# Linear stochastic lag leaves Poisson frames uncorrelated

A pixel that leaves each electron behind with a fixed probability delays the mean signal. Under steady Poisson illumination, however, its frames have the same joint distribution as those of a pixel with complete transfer.

## Premises and notation

Charge is counted in electrons, and angle brackets denote ensemble averages. The pixel runs in cycles $n=1,2,\dots$, each consisting of collection in the photodiode followed by one transfer. In cycle $n$, $N_n$ new photoelectrons arrive, $Q_n$ electrons are present just before the transfer, $Y_n$ are transferred and $R_n$ remain. The output $Y_n$ is called frame $n$.

1. **Arrivals.** The $N_n$ are mutually independent Poisson variables with prescribed finite means $S_n$. Each is independent of all earlier transfers.
2. **Transfer.** Each electron present is retained with probability $\varepsilon$, where $0<\varepsilon<1$, and is transferred otherwise. Its outcome is independent of the other electrons, of the arrivals and of earlier transfers. The lag is called linear because $\varepsilon$ does not depend on $Q_n$.
3. **Balance.** The photodiode starts empty, $R_0=0$, and has no other source or loss of charge. The transferred electrons are counted without added noise and removed after each cycle. Hence

$$Q_n=R_{n-1}+N_n,\qquad Y_n+R_n=Q_n. \tag{1}$$

*Steady state* means the limit $n\to\infty$ at constant $S_n=S>0$. In this limit the covariance of frames $k$ cycles apart is written

$$C_k=\lim_{n\to\infty}\operatorname{Cov}(Y_n,Y_{n+k}),\qquad k=0,1,2,\dots,$$

so that $C_0$ is the variance of one frame. We also use the abbreviation

$$\kappa=\frac{1-\varepsilon}{1+\varepsilon}.$$

## Statement

**A. Arbitrary illumination.** Under premises 1–3, the frames $Y_1,\dots,Y_n$ and the residual $R_n$ are mutually independent Poisson variables. The frame means are

$$\mu_n=\langle Y_n\rangle=\sum_{j=0}^{n-1}h_j\,S_{n-j},\qquad h_j=(1-\varepsilon)\,\varepsilon^{j}. \tag{2}$$

**B. Steady state.** The frames are independent Poisson variables of mean $S$, so that

$$C_0=S,\qquad C_k=0\quad(k\ge1). \tag{3}$$

The residual is a Poisson variable of mean $\varepsilon S/(1-\varepsilon)$.

**C. Deterministic split.** If premise 2 is replaced by the noiseless rule $R_n=\varepsilon Q_n$, with charge treated as continuous, the means are unchanged, but

$$C_0^{\mathrm{det}}=S\,\frac{1-\varepsilon}{1+\varepsilon},\qquad C_k^{\mathrm{det}}=C_0^{\mathrm{det}}\,\varepsilon^{k}. \tag{4}$$

**D. Other arrival statistics.** Keep premises 2 and 3 and the independence in premise 1, but let the $N_n$ have any common distribution of mean $S$ and finite variance $V$. Then

$$C_k=S\,\delta_{k0}+(V-S)\,\kappa\,\varepsilon^{k}, \tag{5}$$

where $\delta_{k0}$ is 1 for $k=0$ and 0 otherwise.

## Proof of A and B

### Step 1. Generating functions

For a Poisson variable $N$ of mean $s$, the exponential series gives

$$\langle x^{N}\rangle=\sum_{m=0}^{\infty}\mathrm e^{-s}\frac{s^{m}}{m!}\,x^{m}=\exp[s(x-1)]. \tag{6}$$

Define the joint generating function of the first $n$ frames and the last residual, with all arguments between 0 and 1:

$$G_n(x_1,\dots,x_n;z)=\left\langle x_1^{Y_1}\cdots x_n^{Y_n}\,z^{R_n}\right\rangle .$$

Its Taylor coefficients are the joint probabilities, so it determines the joint distribution. If it is a product of factors of the form (6), one for each argument, the variables are independent and Poisson distributed.

### Step 2. One cycle

Fix the whole history up to the moment just before transfer $n$. This fixes $Q_n$ and $Y_1,\dots,Y_{n-1}$. Each of the $Q_n$ electrons contributes to $x_n^{Y_n}z^{R_n}$ a factor $x_n$ if it leaves and a factor $z$ if it stays. By premise 2 these factors are independent, and each has the mean

$$w=(1-\varepsilon)\,x_n+\varepsilon z .$$

The conditional average of $x_n^{Y_n}z^{R_n}$ is therefore $w^{Q_n}$, which by (1) equals $w^{R_{n-1}}w^{N_n}$.

Now average over the history. By premise 1, $N_n$ is independent of $Y_1,\dots,Y_{n-1}$ and $R_{n-1}$, so its factor separates and is given by (6):

$$G_n(x_1,\dots,x_n;z)=\exp[S_n(w-1)]\;G_{n-1}(x_1,\dots,x_{n-1};w). \tag{7}$$

### Step 3. Induction

We show that

$$G_n=\exp\Big[\sum_{i=1}^{n}\mu_i\,(x_i-1)+r_n\,(z-1)\Big] \tag{8}$$

with suitable constants $\mu_i$ and $r_n$. For $n=0$ the empty photodiode gives $G_0=1$, which is (8) with $r_0=0$.

Suppose that (8) holds for $n-1$. In (7) the terms in $x_1,\dots,x_{n-1}$ are carried over unchanged, and the remaining terms of the exponent add up to $(r_{n-1}+S_n)(w-1)$. The definition of $w$ gives

$$w-1=(1-\varepsilon)(x_n-1)+\varepsilon\,(z-1),$$

which contains no product of $x_n$ and $z$. Thus (8) holds for $n$, with

$$\mu_n=(1-\varepsilon)(r_{n-1}+S_n),\qquad r_n=\varepsilon\,(r_{n-1}+S_n). \tag{9}$$

By Step 1, $Y_1,\dots,Y_n$ and $R_n$ are independent Poisson variables with means $\mu_1,\dots,\mu_n$ and $r_n$. In particular, the charge left behind is independent of the charge just read out, so a high reading carries no information about the next frame.

### Step 4. The means

The two relations (9) give $(1-\varepsilon)\,r_n=\varepsilon\mu_n$. Using this for cycle $n-1$ in the first of them yields

$$\mu_n=\varepsilon\,\mu_{n-1}+(1-\varepsilon)\,S_n,\qquad \mu_0=0. \tag{10}$$

Repeated substitution gives (2), which proves A.

For constant $S_n=S$, the sum (2) is geometric:

$$\mu_n=S\,(1-\varepsilon^{n}),\qquad r_n=\frac{\varepsilon S}{1-\varepsilon}\,(1-\varepsilon^{n}). \tag{11}$$

Since $\varepsilon^n\to0$, the joint distribution of any fixed number of consecutive frames tends to a product of Poisson distributions of mean $S$, and $r_n$ tends to $\varepsilon S/(1-\varepsilon)$. This proves B.

## Proof of C and D

### Step 5. Partition noise

Let the arrivals now have mean $S$ and variance $V$. Define the partition noise as the departure of the residual from a deterministic split:

$$D_n=R_n-\varepsilon Q_n .$$

Given the history before transfer $n$, the residual $R_n$ is binomial, with mean $\varepsilon Q_n$ and variance $\varepsilon(1-\varepsilon)Q_n$. So $D_n$ has zero conditional mean. It is therefore uncorrelated with everything that this history fixes, including all earlier $D_m$ and all $N_m$ with $m\le n$. By the independence of the arrivals it is also uncorrelated with later $N_m$.

Averaging (1) gives $\langle Q_n\rangle=\varepsilon\langle Q_{n-1}\rangle+S$ with $\langle Q_1\rangle=S$, whose solution is $\langle Q_n\rangle=S(1-\varepsilon^n)/(1-\varepsilon)$. Hence

$$\langle D_n^2\rangle=\varepsilon(1-\varepsilon)\langle Q_n\rangle=\varepsilon S\,(1-\varepsilon^{n})\;\longrightarrow\;\varepsilon S. \tag{12}$$

### Step 6. The frame as a linear sum

In terms of $D_n$, the balance (1) reads

$$Q_{n+1}=\varepsilon Q_n+D_n+N_{n+1},\qquad Y_n=(1-\varepsilon)\,Q_n-D_n .$$

Iterating the first equation from $Q_1=N_1$ and inserting the result in the second gives

$$Y_n=\sum_{j=0}^{n-1}h_j\,N_{n-j}+\sum_{j=0}^{n-1}b_j\,D_{n-j}, \tag{13}$$

with $b_0=-1$ and $b_j=h_{j-1}$ for $j\ge1$. An excess of retained electrons is thus subtracted from the present frame and added to later ones.

All the variables on the right of (13) are mutually uncorrelated. The covariance of two frames is then a sum over the variables they share, each contributing its variance times the product of its two weights. The weights fall geometrically and the variances are bounded, so the limit $n\to\infty$ can be taken term by term:

$$C_k=V\sum_{j=0}^{\infty}h_jh_{j+k}+\varepsilon S\sum_{j=0}^{\infty}b_jb_{j+k}. \tag{14}$$

### Step 7. The arrival term

The first sum is geometric:

$$\sum_{j=0}^{\infty}h_jh_{j+k}=(1-\varepsilon)^2\,\varepsilon^{k}\sum_{j=0}^{\infty}\varepsilon^{2j}=\frac{(1-\varepsilon)^2}{1-\varepsilon^2}\,\varepsilon^{k}=\kappa\,\varepsilon^{k}. \tag{15}$$

A deterministic split has $D_n=0$. This leaves the mean of (13) unchanged and removes the second term of (14). With $V=S$ for Poisson arrivals, (15) gives (4) and proves C.

### Step 8. The partition term

In the second sum of (14), the terms with $j\ge1$ reproduce (15). The term with $j=0$ is 1 for $k=0$ and $-h_{k-1}$ for $k\ge1$. Therefore

$$\sum_{j=0}^{\infty}b_j^2=1+\kappa=\frac{2}{1+\varepsilon},$$

and, for $k\ge1$,

$$\sum_{j=0}^{\infty}b_jb_{j+k}=-(1-\varepsilon)\,\varepsilon^{k-1}\Big(1-\frac{\varepsilon}{1+\varepsilon}\Big)=-\kappa\,\varepsilon^{k-1}.$$

Multiplying by $\varepsilon S$ and using $2\varepsilon/(1+\varepsilon)=1-\kappa$ gives the partition contribution

$$C_k^{\mathrm{part}}=S\,\delta_{k0}-S\,\kappa\,\varepsilon^{k}. \tag{16}$$

Adding the arrival term $V\kappa\,\varepsilon^k$ gives (5) and proves D.

## Consequences

**Cancellation.** For $V=S$, partition noise restores the variance that the deterministic split removes and cancels its positive covariance at every frame separation. Equation (5) then reduces to (3). Different frames are positively correlated if $V>S$ and negatively correlated if $V<S$.

**Steady frames do not reveal the lag.** Under premises 1–3 the joint distribution of the steady-state frames does not contain $\varepsilon$, so no statistic of these frames can determine it. The lag does appear in the means when the illumination changes. If the light is switched off after steady state is reached, (10) gives the mean $S\varepsilon^m$ for the $m$-th dark frame.

**Conversion gain.** For an output voltage $KY_n$, with a constant gain $K$ per electron, the steady-state ratio of variance to mean is $K$. A deterministic split would give $\kappa K$.

## Numerical illustration

Take a model of a large time-of-flight pixel in which each cycle consists of one light pulse and one short transfer pulse, and each transfer is counted separately. Assume a retention probability $\varepsilon$ = 0.2 and a Poisson photocharge of mean $S$ = 600 electrons per pulse. Then $\kappa$ = 0.667.

In steady state the photodiode holds on average 750 electrons before the transfer and 150 after it. Equations (4), (16) and (3) give the following second moments, in electrons squared.

| Quantity | Deterministic split | Partition term | Sum: stochastic transfer |
|---|---|---|---|
| Variance $C_0$ | 400 | 200 | 600 |
| Covariance $C_1$ | 80 | -80 | 0 |
| Covariance $C_2$ | 16 | -16 | 0 |

The model pixel has a frame noise of 24.5 electrons rms and no correlation between frames. The deterministic split would predict 20 electrons rms and a correlation coefficient of 0.20 between neighbouring frames, and it would overstate the single-frame signal-to-noise ratio by the factor $1/\sqrt{\kappa}$ = 1.22. When the light is switched off, the first two dark frames of the model pixel contain on average 120 and 24 electrons, and by statement A these two frames are again independent Poisson variables.

Compared with stochastic transfer, a deterministic split gives too small a frame variance, and the shortfall grows with the retention probability $\varepsilon$, as the plot shows at fixed $S$ = 600 electrons. The deterministic variance $\kappa S$ falls from $S$ towards zero while the partition term $(1-\kappa)S$ rises by the same amount, so their sum, the variance for stochastic transfer, stays at $S$ for every $\varepsilon$. The vertical line marks the model pixel, $\varepsilon$ = 0.2.

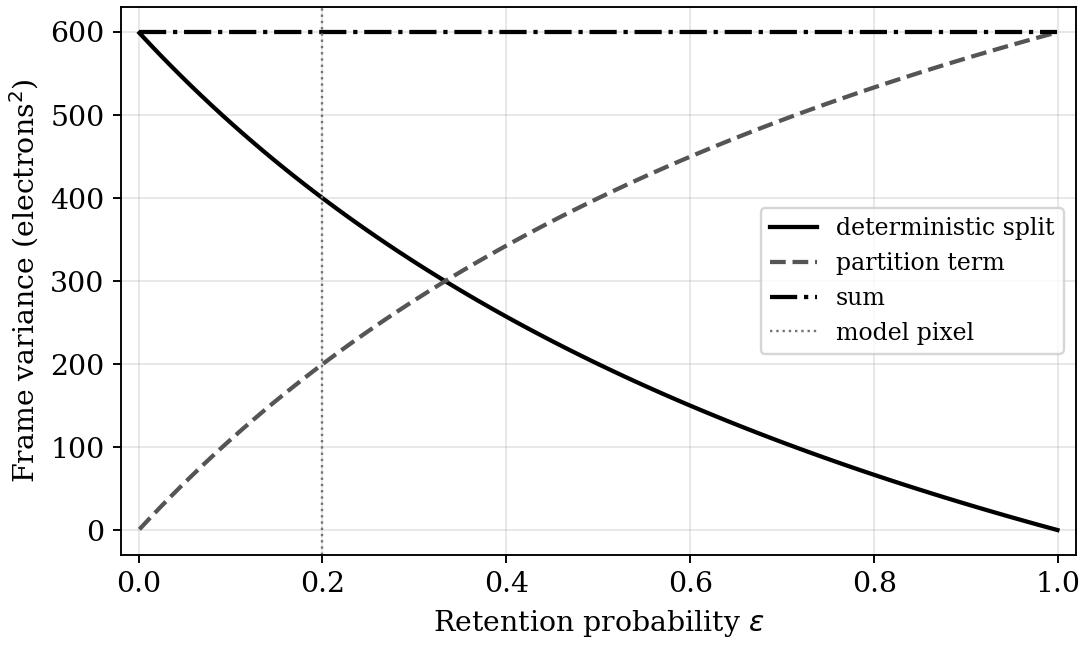

